Multiphonon line shape for trap capture

Model and conventions

An electron passes from an electrode state of energy ε to a trap in a gate oxide. One harmonic mode of angular frequency ω couples to the occupation of the trap. Its ladder operators obey [a, a†] = 1, and |m⟩ is the eigenstate of N = a†a with m phonons. With the common zero-point energy dropped, the Hamiltonians before and after capture are

H_i = ε + ħωN,
H_f = E₀ + ħωN − ħωg(a + a†).

Here E₀ is the trap level before the lattice relaxes, g > 0 is the coupling constant, and S = g² is the Huang-Rhys factor. The results hold under four premises:

• The coupling is linear, and the empty and filled trap have the same ω.
• The electronic matrix element V is independent of the mode coordinate (Condon approximation).
• V is weak enough for Fermi's golden rule to apply.
• Before each transition the mode is in thermal equilibrium at temperature T.

Level m therefore has probability P_m = (1 − x)x^m, with x = exp(−ħω/k_BT), and the mean occupation is n = x/(1 − x). The integer p counts the net number of phonons emitted, so p < 0 means net absorption.

Problem 1. The capture rate as a sum of lines

Diagonalise H_f and write down the rate of capture from one electrode state.

Solution. Completing the square gives

H_f = E_t + ħω(a† − g)(a − g), with E_t = E₀ − Sħω.

E_t is the relaxed trap level and Sħω is the relaxation energy. The unitary displacement operator D(α) = exp(αa† − α*a) satisfies D(α) a D†(α) = a − α. The eigenstates of H_f are thus D(g)|m′⟩, with energies E_t + m′ħω.

A transition from m to m′ = m + p conserves energy when ε − E_t = pħω. Because V is independent of the mode coordinate, its amplitude is V times a vibrational overlap. The golden rule, averaged over the initial level, gives

r(ε) = (2π/ħ)|V|² Σ_p W_p δ(ε − E_t − pħω),   (1)

W_p = Σ_m P_m |⟨m + p|D†(g)|m⟩|².   (2)

The sum in (2) runs over m ≥ 0 with m + p ≥ 0. The Condon weights W_p form the line shape.

Problem 2. A generating function

Reduce G(θ) = Σ_p W_p exp(ipθ) to the thermal average of a single displacement operator.

Solution. Write exp(ipθ) = exp(im′θ) exp(−imθ) in (2) and sum over m′ by completeness. With ⟨…⟩ denoting the average over P_m,

G(θ) = ⟨D(g) exp(iθN) D(−g) exp(−iθN)⟩.

The two exponentials turn a† into a† exp(iθ), and hence D(−g) into D(−g exp(iθ)). The commutator of the exponents of two displacement operators is a number, so the Baker-Campbell-Hausdorff formula gives

D(α)D(β) = exp[(αβ* − α*β)/2] D(α + β).

For α = g and β = −g exp(iθ) the prefactor is exp(iS sin θ). Hence

G(θ) = exp(iS sin θ) ⟨D(γ)⟩,   (3)

where γ = g[1 − exp(iθ)] and |γ|² = 2S(1 − cos θ).

Problem 3. The thermal average

Evaluate ⟨D(γ)⟩ and obtain G in closed form.

Solution. In normal order, D(γ) = exp(−|γ|²/2) exp(γa†) exp(−γ*a). On expansion, terms with unequal powers of a† and a have no diagonal elements. The others contain ⟨m|(a†)^j a^j|m⟩ = m(m − 1)…(m − j + 1). Differentiating the geometric series j times gives the average of this product:

(1 − x) x^j (d/dx)^j [1/(1 − x)] = j! n^j.

It follows that

⟨D(γ)⟩ = exp(−|γ|²/2) Σ_j (−n|γ|²)^j/j! = exp[−(n + ½)|γ|²].

Insert this in (3) and express the sine and cosine as exponentials:

G(θ) = exp{A[exp(iθ) − 1] + B[exp(−iθ) − 1]},   (4)

with A = S(n + 1) and B = Sn.

Problem 4. The line shape

Extract W_p from (4).

Solution. Expand exp[A exp(iθ)] and exp[B exp(−iθ)] as power series. For p ≥ 0, the coefficient of exp(ipθ) pairs order p + j of the first with order j of the second:

W_p = exp(−A − B) Σ_j A^(p+j) B^j/[(p + j)! j!], j = 0, 1, 2, …   (5)

The modified Bessel function has the series I_p(z) = Σ_j (z/2)^(p+2j)/[(p + j)! j!]. Taking (A/B)^(p/2) out of the sum in (5) leaves this series with z = 2√(AB). Therefore

W_p = exp[−S(2n + 1)] [(n + 1)/n]^(p/2) I_p(z), z = 2S√(n(n + 1)).   (6)

For p < 0 the same steps hold with A and B exchanged and p replaced by |p|. Since I_(−p) = I_p for integer order, (6) holds for every integer p.

Problem 5. Moments, balance and the cold limit

Find the sum, mean and variance of the weights, the ratio W_(−p)/W_p, and the limit T → 0.

Solution. G(0) = 1, so the weights sum to 1. Expanding (4) gives ln G = i(A − B)θ − (A + B)θ²/2 + …, from which

mean of p = S, variance of p = S(2n + 1).

In (6), reversing the sign of p inverts the middle factor and leaves the rest unchanged. With n/(n + 1) = x,

W_(−p) = W_p exp(−pħω/k_BT).   (7)

As T → 0, B vanishes. The absorption weights go to zero, and the term j = 0 of (5) leaves the Poisson distribution

W_p⁰ = exp(−S) S^p/p!, p ≥ 0.   (8)

By (2), this is the squared overlap for a transition that starts from m = 0. Dividing (5) by (8) gives

W_p/W_p⁰ = exp(−2Sn) (n + 1)^p Σ_j (AB)^j p!/[(p + j)! j!].

Because (p + j)!/p! ≥ (p + 1)^j, the last sum lies between 1 and exp[AB/(p + 1)]. The Poisson form therefore applies when Sn, pn and AB/(p + 1) are all small compared with 1. Note that AB = S²n(n + 1) contains the square of S.

Problem 6. Activation energy and the classical barrier

For p ≥ 0, find the apparent activation energy E_a = k_BT² ∂(ln W_p)/∂T at fixed S and ω. Compare it with the barrier for a classical mode.

Solution. Use k_BT² dn/dT = ħω n(n + 1) and the recurrence I_p′ = I_(p+1) + (p/z)I_p. Differentiating the logarithm of (6) gives

E_a = ħω [pn − 2Sn(n + 1) + (n + ½) z I_(p+1)(z)/I_p(z)].   (9)

For a classical coordinate q, corresponding to (a + a†)/2, the two potential curves are ε + ħωq² and E_t + ħω(q − g)². With ε − E_t = pħω they cross at q = (S − p)/(2g). The crossing lies above the initial minimum by

E_b = ħω(S − p)²/(4S).

A classical transition takes place at the crossing. The normalised Boltzmann density of q is √(ħω/(πk_BT)) exp(−ħωq²/k_BT), and |dq/dp| = 1/(2g). The classical weight per unit p is thus

W_cl = √(ħω/(4πSk_BT)) exp(−E_b/k_BT),   (10)

a Gaussian in p with mean S and variance 2Sk_BT/ħω. The barrier E_b is independent of temperature, whereas every term of (9) vanishes as T → 0.

Problem 7. Exchange with an electrode

Let the electrode have Fermi level μ and occupation f(ε) = 1/{1 + exp[(ε − μ)/k_BT]}. Take its density of states per unit energy ρ and the element V as constant, and the trap as one non-degenerate level. Find the capture and emission rates.

Solution. Multiply (1) by ρf(ε) and integrate over ε. With Γ = 2π|V|²ρ/ħ, an empty trap captures at the rate

r_c = Γ Σ_p W_p f(E_t + pħω).   (11)

Emission reverses the displacement, which leaves S and the weights unchanged. Reaching the state at E_t + pħω requires net absorption of p phonons and an empty final state, so

r_e = Γ Σ_p W_(−p) [1 − f(E_t + pħω)].

Apply (7) and 1 − f = f exp[(ε − μ)/k_BT] to each term. The factors containing p cancel, leaving

r_e = r_c exp[−(μ − E_t)/k_BT].   (12)

Problem 8. A model vacancy in Al₂O₃ at 77 K

Represent the vacancy by one mode with ħω = ηk_BΘ_D. The Debye temperature of corundum is Θ_D = 1047 K (compiled value, Wikipedia). The fraction η = 0.5, the factor S = 20 and the time 1/Γ = 1 ns are assumed and taken as independent of temperature, so the results belong to this model. The gate bias holds E_t at 0.25 eV below μ. Find the line shape and the rates at 77 K, compare with 300 K, and decide whether capture proceeds over the classical barrier.

Solution. The phonon energy is 45.1 meV and the relaxation energy is 0.902 eV. At 77 K,

ħω/k_BT = 6.80, n = 0.00112, z = 1.34.

The line shape has a standard deviation in energy of ħω√(S(2n + 1)) = 202 meV, against 109 meV for the classical mode. Equations (8), (6) and (10) give:

p | W_p⁰ | W_p at 77 K | W_cl at 77 K | W_p at 300 K
0 | 2.06 × 10⁻⁹ | 2.96 × 10⁻⁹ | 2.84 × 10⁻¹⁶ | 2.42 × 10⁻⁵
5 | 5.50 × 10⁻⁵ | 5.69 × 10⁻⁵ | 8.16 × 10⁻¹⁰ | 0.00101
10 | 0.00582 | 0.00586 | 3.35 × 10⁻⁵ | 0.0125
20 | 0.0888 | 0.0887 | 0.164 | 0.0748
30 | 0.00834 | 0.00837 | 3.35 × 10⁻⁵ | 0.0131

Although n is small at 77 K, the product AB is 0.447. The weight at p = 0 consequently exceeds its Poisson value by a factor of 1.43. At p = 5 the factor is 1.04.

The bias corresponds to (μ − E_t)/ħω = 5.54, so p = 5 is the highest line fed from below the Fermi level. Summing (11) gives

r_c = 8.14 × 10⁴ s⁻¹ at 77 K,

of which the line p = 5 carries 68 percent. By (12), the emission rate is 3.5 × 10⁻¹² s⁻¹. At 300 K the capture rate is 2.61 × 10⁶ s⁻¹, larger by a factor of 32.

For p = 5 the classical barrier is E_b = 127 meV. Equation (9) gives the smaller activation energies 79.0 meV at 300 K and 1.57 meV at 77 K. At 77 K the weight of this line is 7.0 × 10⁴ times the classical one.

The full weight (6) of the line p = 5 is compared with the classical weight (10) in an Arrhenius plot, at fixed S = 20 and ħω = 45.1 meV. The two approach each other at high temperature. On cooling, the classical weight keeps falling with a slope set mainly by E_b, while the full weight levels off at the Poisson value W₅⁰ = 5.50 × 10⁻⁵, which it has almost reached at 77 K.

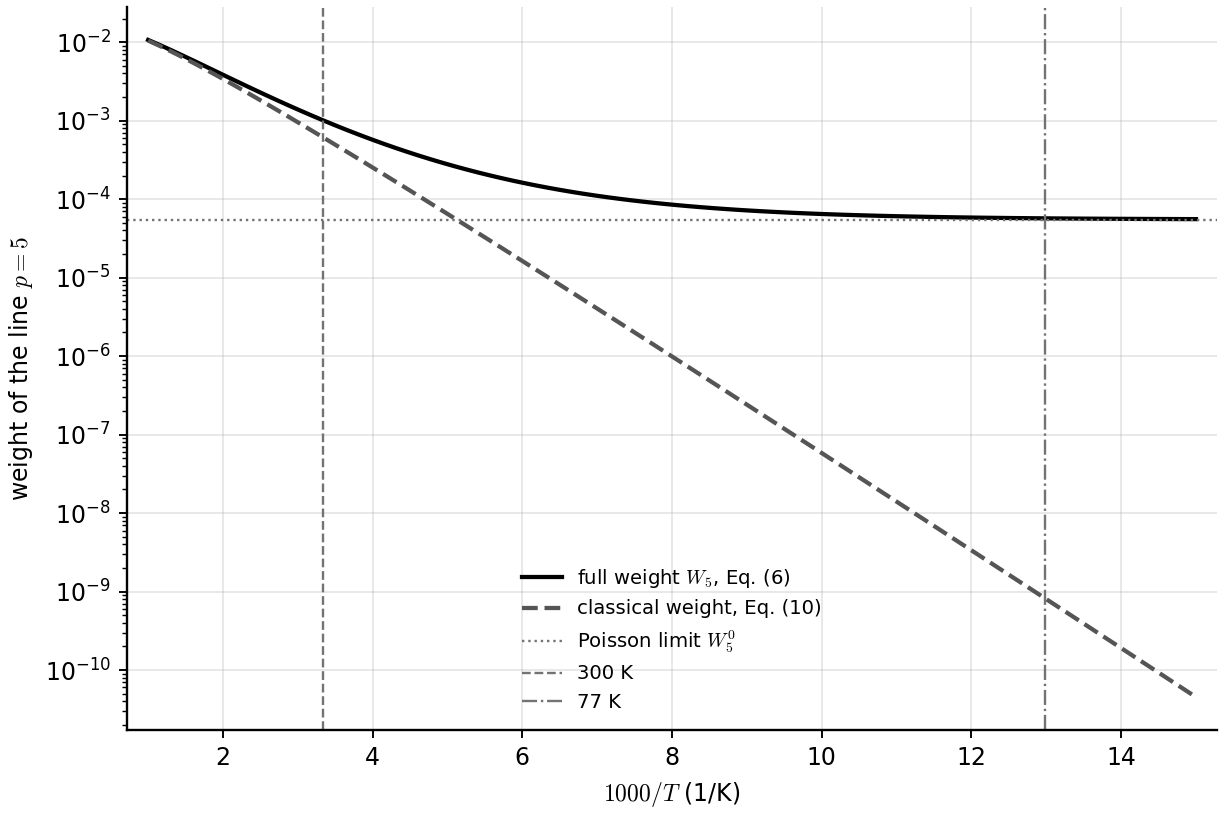

The share of that weight coming from the vibrational ground state is P₀W₅⁰/W₅ = 96.4 percent. This state lies ħω/2 = 22.6 meV above the initial minimum, which is below the crossing. At 77 K the model vacancy therefore captures mainly by tunnelling of the mode out of its ground state, with the electron's energy released as five phonons.